# Unfolding weights in Wannier and non-orthogonal orbital bases

A supercell of Si$_{1-x}$Ge$_x$ gives eigenstates labelled by a supercell wavevector $\mathbf K$ and a band index $J$. The unfolding weight says how much of such a state has a chosen wavevector $\mathbf k$ of the primitive cell. With

$$c_{\mathbf k,n}=\frac{1}{\sqrt N}\sum_{\mathbf r\in \mathrm{SC}}e^{-i\mathbf k\cdot\mathbf r}\,c_{\mathbf KJ}(\mathbf r,n),$$

where SC is the set of $N$ primitive cells in one supercell, the results are

$$W_{\mathbf KJ}(\mathbf k,n)=|c_{\mathbf k,n}|^2\quad\text{(orthonormal orbitals)},$$

$$W_{\mathbf KJ}(\mathbf k)=c_{\mathbf k}^\dagger S(\mathbf k)\,c_{\mathbf k}\quad\text{(overlapping orbitals, total weight)}.$$

The factor $1/\sqrt N$ belongs to $c_{\mathbf k}$ in both formulas. They hold for $\mathbf k=\mathbf K+\mathbf G$, with $\mathbf G$ a reciprocal vector of the supercell lattice. For other $\mathbf k$ the weight is zero.

## Conventions

**Orbitals.** $|\mathbf r n\rangle$ is orbital $n$ in primitive cell $\mathbf r$. In the sp$^3$d$^5$s* model, each site carries one s, three p, five d and one s* orbital. The diamond lattice has two sites per primitive cell, so $n$ runs over $M=20$ labels without spin. A supercell has $2N$ sites, and $N_{\mathrm{Ge}}$ Ge atoms give $x=N_{\mathrm{Ge}}/(2N)$.

**Overlaps.** They are assumed to depend on the difference of cells:

$$\langle\mathbf r m|\mathbf r' n\rangle=s_{mn}(\mathbf r'-\mathbf r),\qquad S_{mn}(\mathbf k)=\sum_{\mathbf d}e^{i\mathbf k\cdot\mathbf d}s_{mn}(\mathbf d).$$

In an orthonormal basis $S(\mathbf k)=1$, and the assumption is met whatever the atoms are. For overlapping functions in space it is met if equally labelled orbitals on Si and Ge are copies of one function at the ideal site positions.

**Translations.** $T_{\mathbf t}|\mathbf r n\rangle=|\mathbf r+\mathbf t,n\rangle$ for each primitive lattice vector $\mathbf t$. This shift of labels preserves all overlaps, so $T_{\mathbf t}$ is unitary. The Hamiltonian of the alloy need not commute with it.

**Supercell states.** The crystal has periodic boundaries and contains $N_s$ supercells. With $\mathbf R$ a supercell lattice vector,

$$|\Psi\rangle=\frac{1}{\sqrt{N_s}}\sum_{\mathbf r,n}c(\mathbf r,n)|\mathbf r n\rangle,\qquad c(\mathbf r+\mathbf R,n)=e^{i\mathbf K\cdot\mathbf R}c(\mathbf r,n),$$

where $\mathbf r$ runs over the whole crystal, the indices $\mathbf KJ$ are dropped, and $\langle\Psi|\Psi\rangle=1$. In an orthonormal basis this means $\sum_{\mathbf r\in\mathrm{SC},n}|c(\mathbf r,n)|^2=1$.

Some codes put the phase $e^{i\mathbf K\cdot(\mathbf R+\mathbf r+\boldsymbol\tau_n)}$ into the Bloch sums, with $\boldsymbol\tau_n$ the orbital position in the cell, and return coefficients $d(\mathbf r,n)$. Convert them first: $c(\mathbf r,n)=e^{i\mathbf K\cdot(\mathbf r+\boldsymbol\tau_n)}d(\mathbf r,n)$ for $\mathbf r\in\mathrm{SC}$.

**Weight.** Let $V_{\mathbf k}$ be the space of states with $T_{\mathbf t}\psi=e^{-i\mathbf k\cdot\mathbf t}\psi$ for all $\mathbf t$. The total weight $W(\mathbf k)$ is the squared norm of the orthogonal projection of $\Psi$ onto $V_{\mathbf k}$. In an orthonormal basis, $W(\mathbf k,n)$ is the squared norm of the orbital-$n$ part of that projection.

## Derivation 1: projection onto Bloch sums

This route finds a basis of $V_{\mathbf k}$ and solves a least-squares problem in it.

**Step 1: the basis.** Take $\psi=\sum a(\mathbf r,n)|\mathbf r n\rangle$. Then $T_{\mathbf t}\psi$ has coefficients $a(\mathbf r-\mathbf t,n)$. If the orbitals are linearly independent, membership in $V_{\mathbf k}$ requires $a(\mathbf r-\mathbf t,n)=e^{-i\mathbf k\cdot\mathbf t}a(\mathbf r,n)$, so $a(\mathbf r,n)=e^{i\mathbf k\cdot\mathbf r}a(\mathbf 0,n)$. Hence $V_{\mathbf k}$ is spanned by the $M$ Bloch sums

$$|\mathbf k n\rangle=\frac{1}{\sqrt{NN_s}}\sum_{\mathbf r}e^{i\mathbf k\cdot\mathbf r}|\mathbf r n\rangle .$$

Their overlaps are

$$\langle\mathbf k m|\mathbf k n\rangle=\frac{1}{NN_s}\sum_{\mathbf r,\mathbf r'}e^{i\mathbf k\cdot(\mathbf r'-\mathbf r)}s_{mn}(\mathbf r'-\mathbf r)=S_{mn}(\mathbf k).$$

**Step 2: overlaps with the state.** Let $b_m=\langle\mathbf k m|\Psi\rangle$. Then

$$b_m=\frac{1}{N_s\sqrt N}\sum_{n,\mathbf r'}\Big[\sum_{\mathbf r}e^{i\mathbf k\cdot(\mathbf r'-\mathbf r)}s_{mn}(\mathbf r'-\mathbf r)\Big]e^{-i\mathbf k\cdot\mathbf r'}c(\mathbf r',n).$$

The bracket is $S_{mn}(\mathbf k)$. In the remaining sum, write each cell as a cell of SC plus a vector $\mathbf R$:

$$\sum_{\mathbf r'}e^{-i\mathbf k\cdot\mathbf r'}c(\mathbf r',n)=\Big[\sum_{\mathbf R}e^{i(\mathbf K-\mathbf k)\cdot\mathbf R}\Big]\sum_{\mathbf r\in\mathrm{SC}}e^{-i\mathbf k\cdot\mathbf r}c(\mathbf r,n).$$

The sum over $\mathbf R$ is $N_s$ if $\mathbf k=\mathbf K+\mathbf G$ and zero otherwise. In the first case

$$b=S(\mathbf k)\,c_{\mathbf k}.$$

**Step 3: the projection.** Write the projection as $\sum_n x_n|\mathbf k n\rangle$. Its difference from $\Psi$ must be orthogonal to every $|\mathbf k m\rangle$, which gives $S(\mathbf k)x=b$. Linear independence makes $S(\mathbf k)$ invertible, so $x=S(\mathbf k)^{-1}b=c_{\mathbf k}$. The squared norm is

$$W(\mathbf k)=x^\dagger S(\mathbf k)x=c_{\mathbf k}^\dagger S(\mathbf k)c_{\mathbf k}.$$

In an orthonormal basis $S(\mathbf k)=1$. The orbital-$n$ part of the projection is then $c_{\mathbf k,n}|\mathbf k n\rangle$, with squared norm

$$W(\mathbf k,n)=\frac1N\Big|\sum_{\mathbf r\in\mathrm{SC}}e^{-i\mathbf k\cdot\mathbf r}c(\mathbf r,n)\Big|^2 .$$

## Derivation 2: averaging over translations

This route compares the state with its own shifted copies. It needs no basis of $V_{\mathbf k}$ and no inverse of $S(\mathbf k)$.

**Step 1: the projector.** Define, with the sum over all $NN_s$ translations of the crystal,

$$P_{\mathbf k}=\frac{1}{NN_s}\sum_{\mathbf t}e^{i\mathbf k\cdot\mathbf t}T_{\mathbf t}.$$

Relabelling the sum gives $T_{\mathbf t'}P_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf t'}P_{\mathbf k}$, so the image lies in $V_{\mathbf k}$. On a state of $V_{\mathbf k}$ each term gives the state itself, so $P_{\mathbf k}$ acts there as the identity. Since $T_{\mathbf t}^\dagger=T_{-\mathbf t}$, it is Hermitian. These three facts make it the orthogonal projector onto $V_{\mathbf k}$.

**Step 2: reduction to one supercell.** The supercell state obeys $T_{\mathbf R}\Psi=e^{-i\mathbf K\cdot\mathbf R}\Psi$. Splitting each translation into a part in SC and a vector $\mathbf R$ again gives zero unless $\mathbf k=\mathbf K+\mathbf G$. For such $\mathbf k$,

$$W(\mathbf k)=\langle\Psi|P_{\mathbf k}|\Psi\rangle=\frac1N\sum_{\mathbf t\in\mathrm{SC}}e^{i\mathbf k\cdot\mathbf t}\,C(\mathbf t),\qquad C(\mathbf t)=\langle\Psi|T_{\mathbf t}|\Psi\rangle .$$

The weight is the Fourier transform of the translation correlation $C(\mathbf t)$.

**Step 3: the correlation.** The shifted state has coefficients $c(\mathbf r-\mathbf t,n)$. Therefore

$$C(\mathbf t)=\sum_{\mathbf r\in\mathrm{SC}}\sum_{\mathbf d}\sum_{mn}c^*(\mathbf r,m)\,s_{mn}(\mathbf d)\,c(\mathbf r+\mathbf d-\mathbf t,n).$$

The sum over $\mathbf r$ has been reduced from the crystal to one supercell, because the summand is unchanged by $\mathbf r\to\mathbf r+\mathbf R$. This cancels the factor $1/N_s$.

**Step 4: factorisation.** Let $u_n(\mathbf r)=e^{-i\mathbf k\cdot\mathbf r}c(\mathbf r,n)$. For $\mathbf k=\mathbf K+\mathbf G$ it has the period of the supercell, and

$$e^{i\mathbf k\cdot\mathbf t}c^*(\mathbf r,m)c(\mathbf r+\mathbf d-\mathbf t,n)=e^{i\mathbf k\cdot\mathbf d}\,u_m^*(\mathbf r)\,u_n(\mathbf r+\mathbf d-\mathbf t).$$

At fixed $\mathbf r$ and $\mathbf d$, the sum over $\mathbf t$ visits each cell of the supercell once, up to a vector $\mathbf R$, and gives $\sqrt N\,c_{\mathbf k,n}$. The sum over $\mathbf r$ gives $\sqrt N\,c_{\mathbf k,m}^*$, and the sum over $\mathbf d$ gives $S_{mn}(\mathbf k)$. The prefactor $1/N$ cancels the two roots:

$$W(\mathbf k)=\sum_{mn}c_{\mathbf k,m}^*S_{mn}(\mathbf k)c_{\mathbf k,n}.$$

**Step 5: orbital resolution.** In an orthonormal basis, $Q_n=\sum_{\mathbf r}|\mathbf r n\rangle\langle\mathbf r n|$ selects orbital $n$ and commutes with every $T_{\mathbf t}$. Thus $Q_nP_{\mathbf k}\Psi=P_{\mathbf k}Q_n\Psi$, and steps 2 to 4 can be repeated with $Q_n\Psi$ in place of $\Psi$. The result is $W(\mathbf k,n)=|c_{\mathbf k,n}|^2$.

## What each route assumes

Both routes assume periodic boundaries, a supercell made of whole primitive cells, a normalised state with wavevector $\mathbf K$, and overlaps that depend on $\mathbf r'-\mathbf r$. Neither uses the Hamiltonian, so the formulas hold for any such state.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Main tool | least squares in a basis of Bloch sums | average over the translation group |
| Extra premise | linearly independent orbitals, so $S(\mathbf k)$ can be inverted | none on linear independence |
| Use of translations | to identify the basis of $V_{\mathbf k}$ | unitary operators that form the projector |

The orbital-resolved formula needs an orthonormal basis in both routes.

## Two sum rules for checking code

**Over wavevectors.** There are $N$ distinct vectors $\mathbf k=\mathbf K+\mathbf G$, counted modulo primitive reciprocal vectors. For $\mathbf t\in\mathrm{SC}$, with $\mathbf 0$ in SC, $\sum_{\mathbf G}e^{i\mathbf G\cdot\mathbf t}$ is $N$ at $\mathbf t=\mathbf 0$ and zero otherwise. Step 2 of the second derivation then gives

$$\sum_{\mathbf G}W_{\mathbf KJ}(\mathbf K+\mathbf G)=C(\mathbf 0)=1 .$$

**Over bands.** Write $c_{\mathbf k}=F_{\mathbf k}c$, where $F_{\mathbf k}$ is the $M\times NM$ Fourier matrix, with $F_{\mathbf k}F_{\mathbf k}^\dagger=1$. Let $S_{\mathbf K}$ be the overlap matrix of the supercell. Step 2 of the first derivation reads $F_{\mathbf k}S_{\mathbf K}=S(\mathbf k)F_{\mathbf k}$. For linearly independent orbitals, a complete set of normalised eigenvectors has $\sum_Jc_Jc_J^\dagger=S_{\mathbf K}^{-1}$. Hence

$$\sum_JW_{\mathbf KJ}(\mathbf k)=\mathrm{Tr}\big[S(\mathbf k)F_{\mathbf k}S_{\mathbf K}^{-1}F_{\mathbf k}^\dagger\big]=\mathrm{Tr}\,1=M .$$

## A small alloy model

The full sp$^3$d$^5$s* matrix has dimension $20N$. A chain with one site per cell, and an s and a p orbital on each site, shows the same steps in an $8\times8$ matrix. Its period is $a$, and the supercell has $N=4$ cells and length $4a$. The site in cell 0 is Ge-like and the other three are Si-like, so $x=1/4$ in this model.

Energies are in units of the hopping strength. The on-site energies of a Si-like site are 0 for s and an assumed 6 for p. Both are shifted by an assumed −1 on the Ge-like site. From a cell to its right-hand neighbour, with rows and columns in the order s, p, the hopping matrix is $-D$ and the overlap matrix is $\sigma D$, with

$$D=\begin{pmatrix}1&-1\\1&-1\end{pmatrix}.$$

Summing over both neighbours gives

$$S(k)=\begin{pmatrix}1+2\sigma\cos ka&-2i\sigma\sin ka\\2i\sigma\sin ka&1-2\sigma\cos ka\end{pmatrix},$$

whose eigenvalues are $1\pm2\sigma$ at every $k$. The orthonormal case has $\sigma=0$. The overlapping case takes an assumed $\sigma$ of 0.1, with the same Hamiltonian matrix.

The supercell wavevector is 0.2 in units of $2\pi/(4a)$. The lowest eigenvalue is −2.33 in the orthonormal case and −1.97 in the overlapping case. The weights of these two states are:

| $ka/2\pi$ | $W(k,\mathrm s)$, $\sigma=0$ | $W(k,\mathrm p)$, $\sigma=0$ | $c_k^\dagger S(k)c_k$, overlapping | $c_k^\dagger c_k$, overlapping |
|---|---|---|---|---|
| 0.0500 | 0.8855 | 0.0033 | 0.8632 | 0.7219 |
| 0.300 | 0.0218 | 0.0014 | 0.0286 | 0.0280 |
| 0.550 | 0.0076 | 0.0001 | 0.0085 | 0.0104 |
| 0.800 | 0.0770 | 0.0034 | 0.0998 | 0.0888 |

In both cases more than half of the state sits at the first wavevector. The s and p columns together sum to 1, as does the column with $S(k)$. The last column leaves out $S(k)$ and sums to 0.849, so it is not a set of weights. Because the eigenvalues of $S(k)$ are $1\pm2\sigma$, that sum must lie between $1/(1+2\sigma)$ and $1/(1-2\sigma)$.

With $S(k)$ the weights of the lowest state sum to 1 at every overlap, whereas without it the sum falls further below 1 as $\sigma$ grows. The figure shows both sums against $\sigma$, together with the two bounds, for a p energy of 6, a Ge-like shift of −1 and a supercell wavevector of 0.2 in units of $2\pi/(4a)$. The two sums agree only at $\sigma=0$, where the basis is orthonormal.

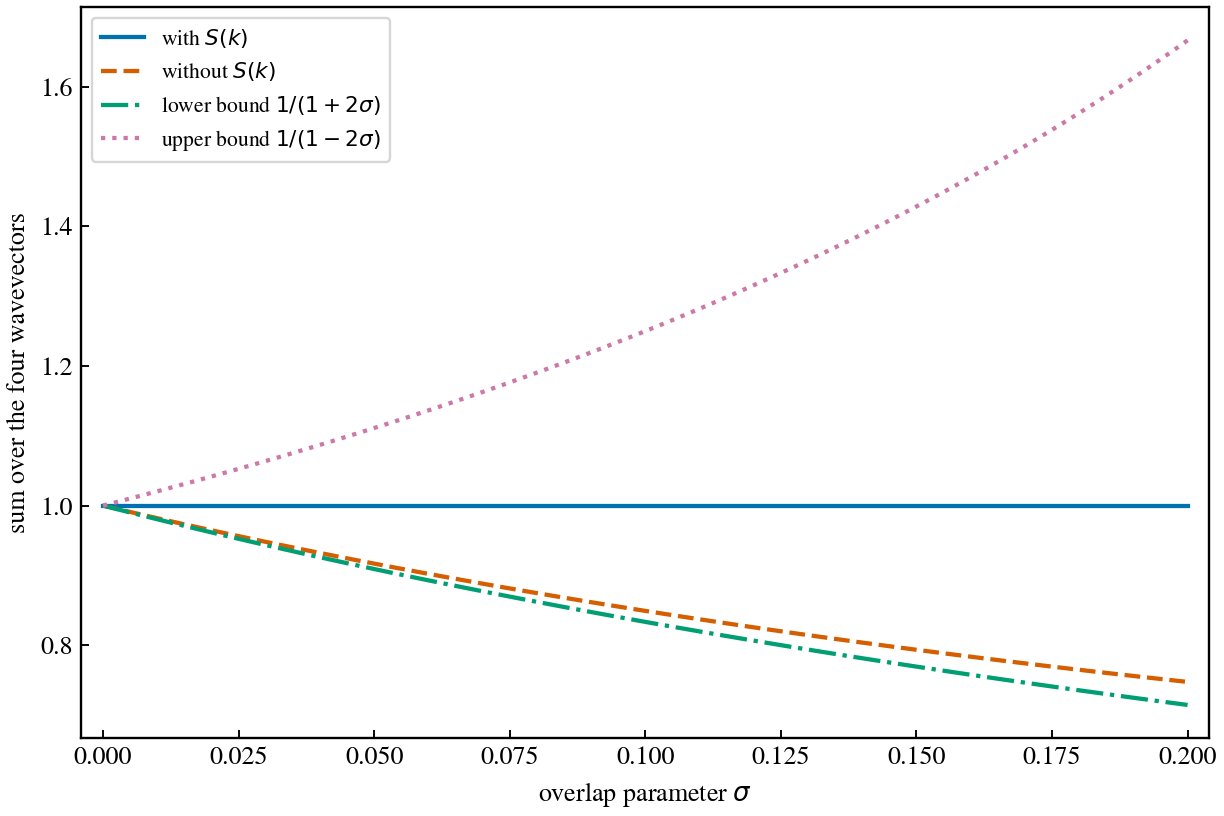

